# The electronegativity slope and its Schottky limit

**Student:** I have a plot of barrier heights on n-type silicon against the Pauling electronegativity $X$ of the metal. The barrier of an unpinned contact follows the metal one to one, so I say the slope of my plot has the upper limit 1.

**Lecturer:** One to one with what? An unpinned barrier changes by the same energy as the metal work function. Your horizontal axis is not a work function. Pauling electronegativity is used here as a dimensionless number, so your slope is an energy, and a pure number cannot be its limit. Define two slopes:

$$S=\frac{d\phi_{Bn}}{d\phi_M},\qquad S_X=\frac{d\phi_{Bn}}{dX}.$$

The first is a pure number. The second is an energy per Pauling unit. We will derive both.

**Student:** Then state what you assume, so that I can object to it.

**Lecturer:** All the $\phi$'s and $\chi$ are energies, and $q>0$ is the elementary charge. The premises are these.

1. The metals obey $\phi_M=a+AX$, with constants $a$ and $A>0$.
2. Between metal and silicon lies a charge-free layer of thickness $d$ and absolute permittivity $\varepsilon_i$.
3. At the silicon side of this layer sit interface states with density $D$ per area and energy. $D$ is constant in energy, and the states are in equilibrium with the metal, at its Fermi level $E_F$.
4. The states are neutral as a whole when they are filled up to the charge neutrality level $E_0$, which lies $\phi_0$ below the conduction band edge $E_c$ at the interface.
5. The numbers $d$, $\varepsilon_i$, $D$, $\phi_0$ and the electron affinity $\chi$ of silicon are the same for every metal in the plot.
6. The barrier is $\phi_{Bn}=E_c-E_F$ at the interface, without image-force lowering, and no voltage is applied.
7. The charge in the depletion layer of the silicon is left out at first.

**Student:** I will come back to premises 5 and 7. Start with the charge in the states.

## The charge in the interface states

**Lecturer:** By the definitions of $\phi_{Bn}$ and $\phi_0$,

$$E_F-E_0=(E_c-\phi_{Bn})-(E_c-\phi_0)=\phi_0-\phi_{Bn}.$$

If the states are filled up to $E_F$ instead of $E_0$, they hold $D(E_F-E_0)$ extra electrons per area. Each carries $-q$, so

$$Q_{ss}=-qD(E_F-E_0)=qD(\phi_{Bn}-\phi_0).$$

A barrier larger than $\phi_0$ puts $E_F$ below the neutrality level, and the states are then positive.

**Student:** You filled the states with a sharp edge. At room temperature the Fermi function $f$ is smeared.

**Lecturer:** Then count with $f$. Let $\theta$ be the unit step function. The number of extra electrons per area is

$$D\int_{-\infty}^{\infty}\left[f(E)-\theta(E_0-E)\right]dE.$$

Add and subtract $\theta(E_F-E)$ in the bracket. The part $f(E)-\theta(E_F-E)$ is odd about $E_F$, because $f(E_F+u)+f(E_F-u)=1$, and it decays exponentially on both sides. Its integral is zero. The remaining part, $\theta(E_F-E)-\theta(E_0-E)$, integrates to $E_F-E_0$. The smearing therefore leaves the charge unchanged when $D$ is constant in energy, which is premise 3.

## The voltage across the layer

**Student:** Now the sign of the interface dipole. I get it wrong half the time.

**Lecturer:** Let $x$ run from the metal into the silicon, and let $F$ be the field in the layer along $+x$. The layer is charge-free, so $F$ is uniform. Deep in the silicon the field is zero. Apply Gauss's law to a box with one face in the layer and the other deep in the silicon. With $Q$ the total charge per area on the silicon side,

$$0-\varepsilon_iF=Q,\qquad F=-\frac{Q}{\varepsilon_i}.$$

The electrostatic potential changes by $V_{\rm Si}-V_{\rm M}=-Fd=Qd/\varepsilon_i$ across the layer. An electron has potential energy $-qV$, so its energy falls from the metal side to the silicon side by

$$\Delta=q(V_{\rm Si}-V_{\rm M})=\frac{qd\,Q}{\varepsilon_i}.$$

Positive charge on the silicon side lowers the electron energy there, as the sign of $\Delta$ says.

**Student:** And how does $\Delta$ enter the barrier?

**Lecturer:** Through the local vacuum level. At the metal surface it lies at $E_F+\phi_M$. At the silicon surface it lies at $E_c+\chi=E_F+\phi_{Bn}+\chi$. The difference of the two is the fall $\Delta$:

$$\Delta=\phi_M-\chi-\phi_{Bn}.$$

By premise 7 the charge $Q$ is $Q_{ss}$. Insert it:

$$\phi_M-\chi-\phi_{Bn}=\frac{q^2Dd}{\varepsilon_i}(\phi_{Bn}-\phi_0).$$

Write $g=q^2Dd/\varepsilon_i$, which is dimensionless. Collecting the terms with $\phi_{Bn}$ gives

$$(1+g)\,\phi_{Bn}=\phi_M-\chi+g\,\phi_0,$$

and since $1+g>0$ we may divide:

$$\phi_{Bn}=\frac{\phi_M-\chi}{1+g}+\frac{g\,\phi_0}{1+g}.$$

The slope against work function is therefore

$$S=\frac{1}{1+g}=\frac{1}{1+q^2Dd/\varepsilon_i}.$$

## From work function to electronegativity

**Student:** So $S$ goes to 1 when $D$ goes to zero. That is my limit.

**Lecturer:** It is the limit of $S$. Now put $\phi_M=a+AX$ into the barrier:

$$\phi_{Bn}=\frac{a+AX-\chi+g\,\phi_0}{1+g}.$$

The variable $X$ appears once, with the factor $A/(1+g)$. Hence

$$\boxed{S_X=\frac{d\phi_{Bn}}{dX}=A\,S=\frac{A}{1+q^2Dd/\varepsilon_i}}$$

For $D\to0$ at fixed $d$ and $\varepsilon_i$, $g\to0$ and $S_X\to A$. This is the Schottky limit on your axes. For $D\to\infty$, $S_X\to0$ and $\phi_{Bn}\to\phi_0$, which is the pinned limit.

**Student:** Could I choose units so that the limit is 1 after all?

**Lecturer:** You can rescale the axis. Let $U$ be the energy of one electronvolt. With $X'=AX/U$ the slope is $d\phi_{Bn}/dX'=SU$, and its unpinned value is $U$. But then $X'$ is the work function in electronvolts up to a constant, and no longer Pauling's number. In general $X'=cX$ divides $S_X$ by $c$ and leaves $S$ as it was. The degree of pinning is therefore read from the ratio $S_X/A=S$.

## Objection: the metals scatter

**Student:** Real points will not lie on your line $\phi_M=a+AX$. Does $S_X=AS$ survive if each metal has its own deviation?

**Lecturer:** It does if both slopes are least-squares slopes over the same metals. Drop premise 1, and let metal $j$ have electronegativity $X_j$ and work function $\phi_{M,j}$. With $\bar X$ the mean of the $X_j$, which are not all equal, define

$$A=\frac{\sum_j(X_j-\bar X)\,\phi_{M,j}}{\sum_j(X_j-\bar X)^2}.$$

The barrier of each metal is $\phi_{Bn,j}=S\phi_{M,j}+C$, where $C=(g\phi_0-\chi)/(1+g)$ is common to all. Put this in place of $\phi_{M,j}$ in the same formula. The constant $C$ drops out because $\sum_j(X_j-\bar X)=0$, and $S$ comes out as a factor. The fitted barrier slope is $AS$, whatever the deviations are.

**Student:** And if I take $A$ from a different list of metals?

**Lecturer:** Then the ratio of the fitted slopes equals $S$ if the two lists give the same fitted $A$. Otherwise it is off by the ratio of the two values of $A$.

## Objection: the interface changes with the metal

**Student:** Premise 5 bothers me. Suppose the density of states depends on the metal, so that $g$ varies with $X$.

**Lecturer:** Then differentiate again. It helps to write the barrier as

$$\phi_{Bn}=\phi_0+\frac{\phi_M-\chi-\phi_0}{1+g}.$$

With $g=g(X)$ and the other parameters fixed,

$$\frac{d\phi_{Bn}}{dX}=\frac{A}{1+g}-\frac{\phi_M-\chi-\phi_0}{(1+g)^2}\,\frac{dg}{dX}.$$

The second term vanishes where $\phi_M-\chi=\phi_0$. Elsewhere it has the sign of $-(\phi_M-\chi-\phi_0)\,dg/dX$, so the slope can be larger or smaller than $AS$. The boxed result needs $dg/dX=0$, which premise 5 supplies.

## Objection: the depletion charge

**Student:** Now premise 7. The silicon under the contact is depleted, and its donors are charged. You threw that charge away.

**Lecturer:** Put it back. Take uniform, fully ionized donors of density $N_D$, a depletion layer of width $W$ without free carriers, and the static permittivity $\varepsilon_s$ of silicon. The field at depth $x$ below the silicon surface has magnitude $qN_D(W-x)/\varepsilon_s$. Its integral over the layer is the band bending

$$\psi=\frac{qN_DW^2}{2\varepsilon_s},\qquad W=\sqrt{\frac{2\varepsilon_s\psi}{qN_D}},$$

and the charge per area is

$$Q_{sc}=qN_DW=\sqrt{2q\varepsilon_sN_D\psi}.$$

Far from the contact, $E_c-E_F$ has a value $\zeta$ set by the doping. Thus $q\psi=\phi_{Bn}-\zeta$, and

$$\frac{dQ_{sc}}{d\phi_{Bn}}=\frac1q\frac{dQ_{sc}}{d\psi}=\frac1q\sqrt{\frac{q\varepsilon_sN_D}{2\psi}}=\frac{\varepsilon_s}{qW}.$$

With $Q=Q_{ss}+Q_{sc}$ the balance of the vacuum levels becomes

$$\phi_{Bn}+g(\phi_{Bn}-\phi_0)+\frac{qd}{\varepsilon_i}Q_{sc}(\phi_{Bn})=a+AX-\chi.$$

Differentiate both sides with respect to $X$:

$$\left(1+g+w\right)\frac{d\phi_{Bn}}{dX}=A,\qquad w=\frac{\varepsilon_s\,d}{\varepsilon_i\,W}.$$

So the slope with depletion charge is $A/(1+g+w)$.

**Student:** Then your limit fails. With $D=0$ I get $A/(1+w)$, less than $A$.

**Lecturer:** For a layer of finite thickness with depletion charge, yes. The depletion charge itself sets up a voltage across the layer. To reach $A$ you need both $g\to0$ and $w\to0$. Thinning the layer at fixed $D$, $\varepsilon_i$ and $W$ does both, since $g$ and $w$ are proportional to $d$. The boxed formula is the case $w=0$, and $w$ can be compared with $1+g$ for any given contact.

## Reading the density of states from the slope

**Student:** What do I lose in practice if I keep 1 as the limit?

**Lecturer:** You get the wrong density of states. Solve the boxed formula for $D$:

$$D=\frac{\varepsilon_i}{q^2d}\left(\frac{A}{S_X}-1\right).$$

If you take the number of electronvolts in $S_X$, which is $S_X/U$, for $S$, you find instead

$$D'=\frac{\varepsilon_i}{q^2d}\left(\frac{U}{S_X}-1\right),\qquad \frac{D'}{D}=\frac{U-S_X}{A-S_X}.$$

For $S_X<U<A$ this ratio lies between 0 and 1, so you underestimate $D$. For $U<S_X<A$ you get a negative density, which has no meaning.

## A silicon contact in numbers

**Student:** Give me one contact with numbers.

**Lecturer:** Take n-type silicon at 300 K and a model interface. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| $A$ | 2.3 eV per Pauling unit |
| $D$ | 10¹⁴ eV⁻¹ cm⁻² |
| $d$ | 0.5 nm |
| $\varepsilon_i/\varepsilon_0$ | 4 |
| $N_D$ | 10¹⁶ cm⁻³ |
| $\psi$ | 0.5 V |

For silicon itself we need the band gap, 1.12 eV (compiled value, Wing 2021), and the static dielectric constant, 11.7 (compiled value, Ioffe Institute).

First the pinning strength and the slopes, without depletion charge:

$$g=\frac{q^2Dd}{\varepsilon_i},\qquad S=\frac1{1+g},\qquad S_X=AS.$$

They come out as $g=$ 2.26, $S=$ 0.307 and $S_X=$ 0.705 eV per Pauling unit. The Schottky limit on the same axes is 2.3 eV per Pauling unit.

The slope falls from near $A$ toward zero as the density of states grows, and it passes through 1 eV per Pauling unit on the way. The plot shows $S_X$ against $D$ without depletion charge, with $A=$ 2.3 eV per Pauling unit, $d=$ 0.5 nm and $\varepsilon_i/\varepsilon_0=$ 4 held fixed. At small $D$ the curve lies well above your supposed limit of 1 and levels off at $A$.

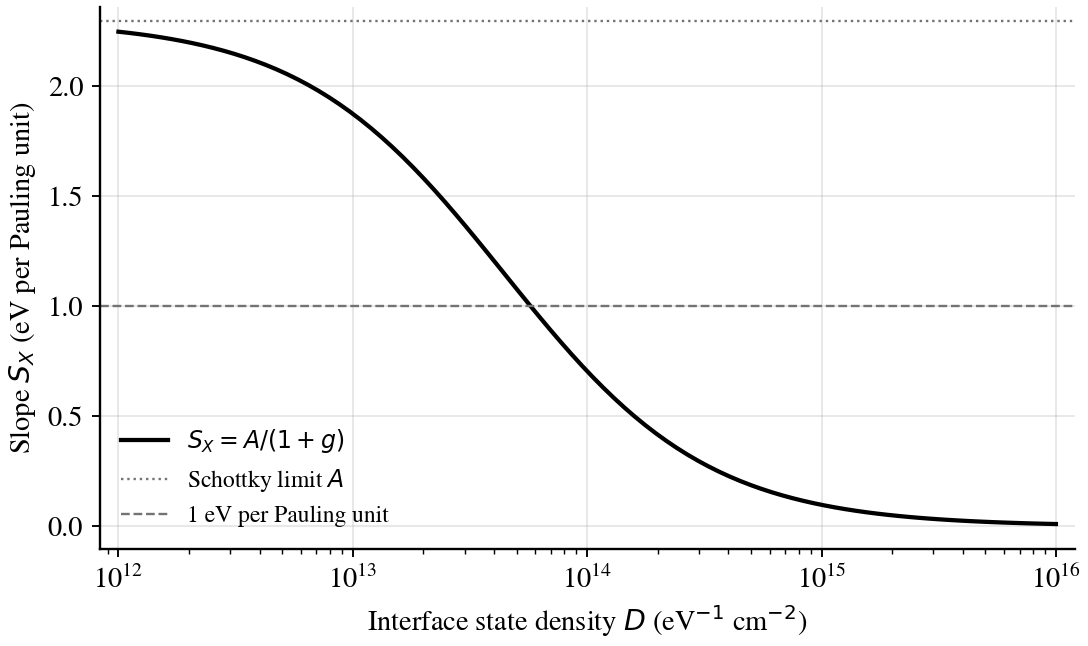

**Student:** And the depletion charge?

**Lecturer:** The depletion width is 254 nm, which gives $w=$ 0.0058. The slope becomes 0.7039 eV per Pauling unit, compared with 0.7051 before. That is a reduction of 0.18 percent, so for this contact the boxed formula serves.

**Student:** If I had read the slope as $S$ itself?

**Lecturer:** You would have reported $D'=$ 1.85 × 10¹³ eV⁻¹ cm⁻², which is 0.185 of the density we put in.

**Student:** How far must I move in electronegativity to shift the barrier by half the silicon gap?

**Lecturer:** Divide half the gap by the slope. Without depletion charge, the unpinned contact needs $\delta X=(E_g/2)/A=$ 0.243, and the model contact needs $\delta X=(E_g/2)/S_X=$ 0.794. The ratio of the two intervals is $1/S=1+g=$ 3.26.